# Why does a smooth E(N) leave fractional charges on atoms that are infinitely far apart?

I describe a diatomic molecule by giving each atom an energy $E(N)$ that depends on its electron number, and I let charge flow until the total energy is lowest. For $E(N)$ I take the parabola through the energies of the cation, the neutral atom and the anion. When I pull LiH apart in this model, the charges on the atoms do not go to zero, although their interaction does. My energies at integer $N$ are right by construction. Where does the leftover charge come from, how large is it, and what does it have to do with the derivative discontinuity of density functional theory?

---

## Answer

The charge comes from the missing kink of $E(N)$ at the neutral atom. With the kink, moving a small charge $q$ in either direction costs an energy proportional to $|q|$. Without it, one of the two directions lowers the energy, unless the two atoms have equal slopes. The problems below prove these statements and then put numbers into them.

**Conventions.** The electrons are nonrelativistic, the nuclei are fixed point charges and the temperature is zero. Formulas are in Hartree atomic units, so two unit charges at distance $R$ have the energy $1/R$. For an atom with $N_0$ electrons when neutral, the ionization energy and the electron affinity are

$$I=E(N_0-1)-E(N_0),\qquad A=E(N_0)-E(N_0+1).$$

The excess electron number is $x=N-N_0$, restricted to $-1\le x\le1$, and the energy measured from the neutral atom is $u(x)=E(N_0+x)-E(N_0)$. The two atoms are labelled $a$ and $b$.

### Problem 1. The energy between the integers

*Define the energy at fractional $N$ as the lowest energy of a statistical mixture of states with integer electron numbers $M$ and mean number $N$. Assume that the integer ground-state energies are convex, $E(M+1)-2E(M)+E(M-1)\ge0$, and that $I>A\ge0$. Find $u(x)$ and its slopes at $x=0$.*

**Solution.** Let the mixture have weights $p_M\ge0$ with $\sum p_M=1$ and $\sum p_M M=N$. Let $L(M)$ be the straight line through the energies at $N_0$ and $N_0+1$. Convexity gives $E(M)\ge L(M)$ at every integer, so

$$\sum_M p_M E(M)\ \ge\ \sum_M p_M L(M)=L(N).$$

For $0\le x\le1$ the bound is reached with weight $1-x$ on $N_0$ and weight $x$ on $N_0+1$. The same argument with the line through $N_0-1$ and $N_0$ covers negative $x$. Hence

$$u_{\rm lin}(x)=\begin{cases}-Ix, & -1\le x\le0,\\ -Ax, & 0\le x\le1.\end{cases}\tag{1}$$

The slope $dE/dN$, which is the chemical potential, jumps from $-I$ to $-A$ at the neutral atom. This jump is the derivative discontinuity of the energy, and its size is the fundamental gap $I-A$.

### Problem 2. Two atoms with kinks

*Move $q$ electrons from $a$ to $b$, with $-1\le q\le1$, so that $a$ has charge $+q$ and $b$ has charge $-q$. Assume that the atoms do not overlap, do not polarize each other and interact as point charges. Find the best $q$ when both atoms obey (1).*

**Solution.** Under these premises the energy relative to two separate neutral atoms is

$$W(q)=u_a(-q)+u_b(q)-\frac{q^2}{R}.\tag{2}$$

Define the costs of making the two ion pairs at infinite distance,

$$D_+=I_a-A_b\quad(a^+b^-),\qquad D_-=I_b-A_a\quad(a^-b^+).$$

From here on assume that both are positive, and label the atoms so that $D_+\le D_-$. Inserting (1) into (2) gives

$$W(q)=\begin{cases}D_+\,q-q^2/R, & q\ge0,\\ D_-\,|q|-q^2/R, & q\le0.\end{cases}$$

Each branch is concave, so its minimum lies at an end of its interval. The candidates are $W(0)=0$ and $W(\pm1)=D_\pm-1/R$. The ion pair $a^+b^-$ is lowest for $R<R_c$ and the neutral pair is lowest for $R>R_c$, where

$$R_c=\frac{1}{D_+}.\tag{3}$$

The atoms are therefore neutral at all distances beyond $R_c$, and $W=0$ there. A charge that survives at $R\to\infty$ under the same premises is spurious: it is an error of the function $u(x)$ that was used.

### Problem 3. A density functional that loses the kink

*Put $N$ electrons, $0<N\le2$, with equal spin-up and spin-down densities into the orbital $\phi=(\zeta^3/\pi)^{1/2}e^{-\zeta r}$ around a proton. Use the Kohn–Sham functional with the Hartree energy, the local exchange energy $E_x=-\tfrac34(3/\pi)^{1/3}\int n^{4/3}\,d^3r$ and no correlation. Minimize over $\zeta$ and examine $dE/dN$ at $N=1$.*

**Solution.** The density is $n=N\phi^2$. The kinetic, electron–nucleus, Hartree and exchange energies are, in this order,

$$E(N,\zeta)=\frac{N\zeta^2}{2}-N\zeta+\frac{5}{16}N^2\zeta-c\,N^{4/3}\zeta,\qquad c=\frac{81}{256}\left(\frac{3}{\pi^2}\right)^{1/3}.$$

This is a quadratic in $\zeta$ with its minimum at

$$\zeta_N=1-\frac{5N}{16}+cN^{1/3},\qquad E(N)=-\frac{N\zeta_N^2}{2}.$$

Since the energy is stationary in $\zeta$, its total derivative with respect to $N$ equals the partial one:

$$\frac{dE}{dN}=\frac{\zeta_N^2}{2}-\zeta_N+\frac58N\zeta_N-\frac43cN^{1/3}\zeta_N.$$

The right side is the expectation value of the Kohn–Sham Hamiltonian in $\phi$, so this is Janak's theorem for the model. It is continuous at $N=1$, where it equals −5.11 eV.

For hydrogen, $E(0)=0$ and $E(1)=-1/2$, so (1) requires the slope −13.6 eV to the left of $N=1$ and a jump at that point. The functional has no jump. The orbital emptied below $N=1$ is the one filled above it, and the Hartree and exchange potentials change continuously with $N$. Neither a gap between orbitals nor a step in the potential supplies a kink.

This functional also misses the integer energy: it gives −0.405 hartree for $E(1)$. To isolate the effect of the lost kink, the next problem keeps the integer energies right.

### Problem 4. The parabola

*Find the parabola through the energies of cation, neutral atom and anion, and compare it with (1).*

**Solution.** Write

$$u_{\rm par}(x)=-\chi x+\tfrac12\eta x^2.\tag{4}$$

The conditions $u(-1)=I$ and $u(1)=-A$ read $\chi+\eta/2=I$ and $-\chi+\eta/2=-A$. Their difference and their sum give

$$\chi=\frac{I+A}{2},\qquad \eta=I-A.$$

Here $\chi$ is the electronegativity. The hardness $\eta$ is defined as the full second derivative, without a factor $1/2$. The parabola replaces the two slopes $-I$ and $-A$ by their mean $-\chi$, and it turns the gap into a curvature.

Subtracting (1) on each side of $x=0$ gives one formula for both sides:

$$u_{\rm par}(x)-u_{\rm lin}(x)=-\tfrac12\eta\,|x|\,(1-|x|).\tag{5}$$

The error vanishes at the three integers and is negative between them, reaching $-\eta/8$ at $|x|=1/2$. Near $x=0$ it is of first order in $|x|$, the same order as the cost of charge transfer in Problem 2.

### Problem 5. The transferred charge

*Minimize (2) for two parabolic atoms. Find the charge and the energy as $R\to\infty$.*

**Solution.** Abbreviate $\Delta\chi=\chi_b-\chi_a$ and $S=\eta_a+\eta_b$. The definitions of $D_\pm$ give

$$\Delta\chi=\tfrac12(D_--D_+)\ge0,\qquad S=D_++D_-.$$

Inserting (4) into (2),

$$W(q)=-\Delta\chi\,q+\frac12\left(S-\frac2R\right)q^2.$$

Setting $dW/dq=0$ yields the charge and its energy:

$$\boxed{\,q(R)=\frac{\chi_b-\chi_a}{\eta_a+\eta_b-2/R}\,},\qquad W_{\min}(R)=-\frac{(\Delta\chi)^2}{2\,(S-2/R)}.\tag{6}$$

This point is a minimum with $q<1$ when $S-2/R>\Delta\chi$, that is, for

$$R>R_{\min}=\frac{2}{S-\Delta\chi}.$$

Equation (6) holds in this range, under the point-charge premises of Problem 2. Electrons flow to the atom with the larger $\chi$.

The distance enters through the term $2/R$ in the denominator, while the driving force $\Delta\chi$ is a property of the separate atoms. The limit is therefore

$$q_\infty=\frac{\Delta\chi}{S}=\frac12\,\frac{D_--D_+}{D_-+D_+},\qquad W_\infty=-\frac{(\Delta\chi)^2}{2S}.\tag{7}$$

For unequal electronegativities, $D_->D_+>0$ implies $0<q_\infty<1/2$. Three consequences follow.

1. Since $W_\infty<0$, the dissociated molecule lies below the sum of its two neutral atoms computed separately with the same parabolas.
2. The dipole moment $qR$ grows without bound, whereas it vanishes beyond $R_c$ in Problem 2.
3. Expanding (6) in $1/R$ gives $W_{\min}=W_\infty-q_\infty^2/R+O(R^{-2})$, a Coulomb attraction between fragments that should be neutral.

Equation (5) shows where the energy gain comes from. At infinite distance and for $q\ge0$,

$$W(q)=D_+\,q-\tfrac12S\,q\,(1-q).\tag{8}$$

The first term is the cost found in Problem 2. The second is the sum of the two interpolation errors, and it outweighs the first at small $q$ because $S/2>D_+$.

### Problem 6. How much of the kink is needed?

*Take $R=\infty$. (a) Show that the occurrence of a fractional charge does not depend on the parabolic shape. (b) For both atoms use $u_\lambda=(1-\lambda)u_{\rm lin}+\lambda u_{\rm par}$ with $0\le\lambda\le1$, and find the values of $\lambda$ that keep the atoms neutral.*

**Solution.** (a) Let $u_a$ and $u_b$ be continuous, right at the integers and differentiable at $x=0$, with slopes $\mu_a\ne\mu_b$. Then

$$W(q)=(\mu_b-\mu_a)\,q+o(q),$$

which is negative for small $q$ of one sign. At the integers $W(0)=0$ and $W(\pm1)=D_\pm>0$. The minimum over $-1\le q\le1$ is negative, so it lies at a fractional $q$. Smoothness at the neutral atom and unequal slopes suffice to produce the error.

(b) The function $u_\lambda$ has the right integer energies for every $\lambda$. By (5), its slope at $x=0$ jumps by $(1-\lambda)\eta$, so it keeps the fraction $1-\lambda$ of the discontinuity. For $q\ge0$,

$$W(q)=D_+\,q-\tfrac12\lambda S\,q\,(1-q).$$

For $q\le0$ the same form holds with $D_-$ and $|q|$. That branch is never negative, because $D_-\ge S/2$.

The branch $q\ge0$ is convex and starts with the slope $D_+-\lambda S/2$. The atoms stay neutral when this slope is not negative, which means

$$\lambda\le\lambda_c=\frac{2D_+}{S}=1-2q_\infty.\tag{9}$$

For larger $\lambda$ the minimum moves to

$$q=\frac12-\frac{D_+}{\lambda S},$$

which returns $q_\infty$ at $\lambda=1$. Within this family, neutral dissociation requires that at least the fraction $2q_\infty$ of the derivative discontinuity be kept. A kink smaller than that still leaves a fractional charge.

### Problem 7. A model of the process gas HCl

*For hydrogen take $I=1/2$ hartree, or 13.6 eV, and an assumed affinity of 0.75 eV. For a model chlorine atom assume $I$ = 13 eV and $A$ = 3.5 eV. Which atom gains electrons at infinite separation, and how many?*

**Solution.** The electronegativities are 7.18 eV for H and 8.25 eV for Cl. Thus $a$ is hydrogen and $b$ is chlorine. Chlorine gains electrons although it has the lower ionization energy in this model, because the direction is set by $\chi$.

The ion pairs cost $D_+$ = 10.1 eV and $D_-$ = 12.25 eV. Both are positive, so the straight lines (1) give neutral atoms. The parabolas give, by (7), $q_\infty$ = 0.0480 and $W_\infty$ = −0.0257 eV. In this model the hydrogen atom is left with a positive charge.

### Problem 8. LiH at infinite separation

*Keep the hydrogen atom of Problem 7. For a model lithium atom assume $I$ = 5.5 eV and $A$ = 0.5 eV. Follow the charge to infinite separation, compare it with the result of the straight lines, and find how much of the kink would remove it. The results belong to the model with these assumed parameters.*

**Solution.** The parameters of the two parabolas are:

| Atom | $I$ (eV) | $A$ (eV) | $\chi$ (eV) | $\eta$ (eV) |
|---|---|---|---|---|
| Li ($a$) | 5.5 | 0.5 | 3.00 | 5.00 |
| H ($b$) | 13.61 | 0.75 | 7.18 | 12.86 |

Hence $\Delta\chi$ = 4.18 eV and $S$ = 17.86 eV. With energies in eV and distances in Å, each $1/R$ becomes $k/R$, where $k=e^2/(4\pi\varepsilon_0)$ = 14.40 eV Å.

**With the kink.** Making Li⁺H⁻ costs $D_+$ = 4.75 eV, and making Li⁻H⁺ costs $D_-$ = 13.11 eV. Both are positive. By (3) the atoms are neutral beyond $R_c$ = 3.03 Å, with zero dipole moment and $W=0$.

**With the parabolas.** Equation (6) applies beyond $R_{\min}$ = 2.11 Å. All distances in the following table exceed both $R_{\min}$ and $R_c$, so the straight lines would give zero for every charge, energy and dipole in it.

| $R$ (Å) | $q$ | $W_{\min}$ (eV) | Dipole $qR$ ($e$ Å) |
|---|---|---|---|
| 5 | 0.345 | −0.722 | 1.73 |
| 10 | 0.279 | −0.583 | 2.79 |
| 50 | 0.242 | −0.505 | 12.1 |
| $\infty$ | 0.234 | −0.489 | unbounded |

At infinite separation the two terms of (8) are a transfer cost of 1.11 eV and an interpolation error of −1.60 eV. The error is the larger in magnitude, so the charged state wins.

The transferred charge $q$ that minimizes (2) is plotted against the separation $R$ for the model LiH, with the same integer energies for both curves. With the straight lines it drops from 1 to 0 at $R_c$ = 3.03 Å. With the parabolas it falls continuously from 1 beyond $R_{\min}$ = 2.11 Å and levels off at $q_\infty$ = 0.234 instead of zero.

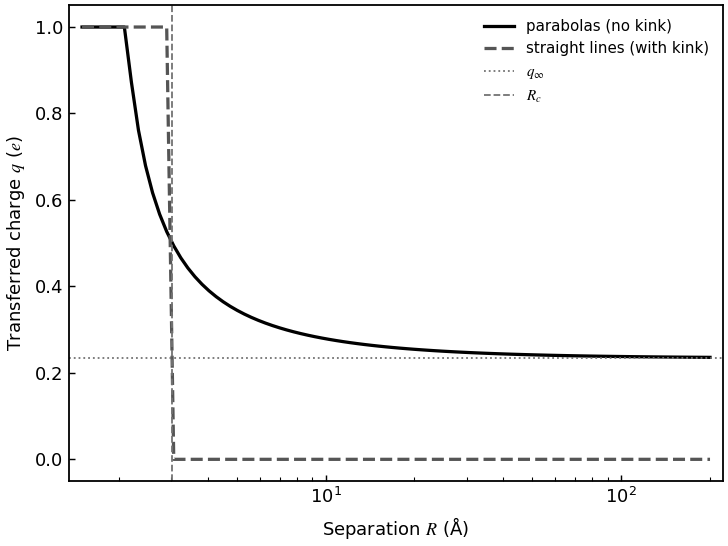

The hydrogen atom is now negative, whereas the same atom was positive in Problem 7. With a smooth $E(N)$, its charge depends on the identity of a partner with which it no longer interacts.

**Restoring the kink.** Equation (9) gives $\lambda_c$ = 0.532. Within the family of Problem 6, the atoms dissociate neutral if each keeps at least 46.8% of its jump $I-A$.

The parabolas keep none of the jump. The model LiH therefore dissociates into a lithium atom of charge **+0.234 e** and a hydrogen atom of charge **−0.234 e**, at an energy **0.489 eV below** that of the two neutral atoms.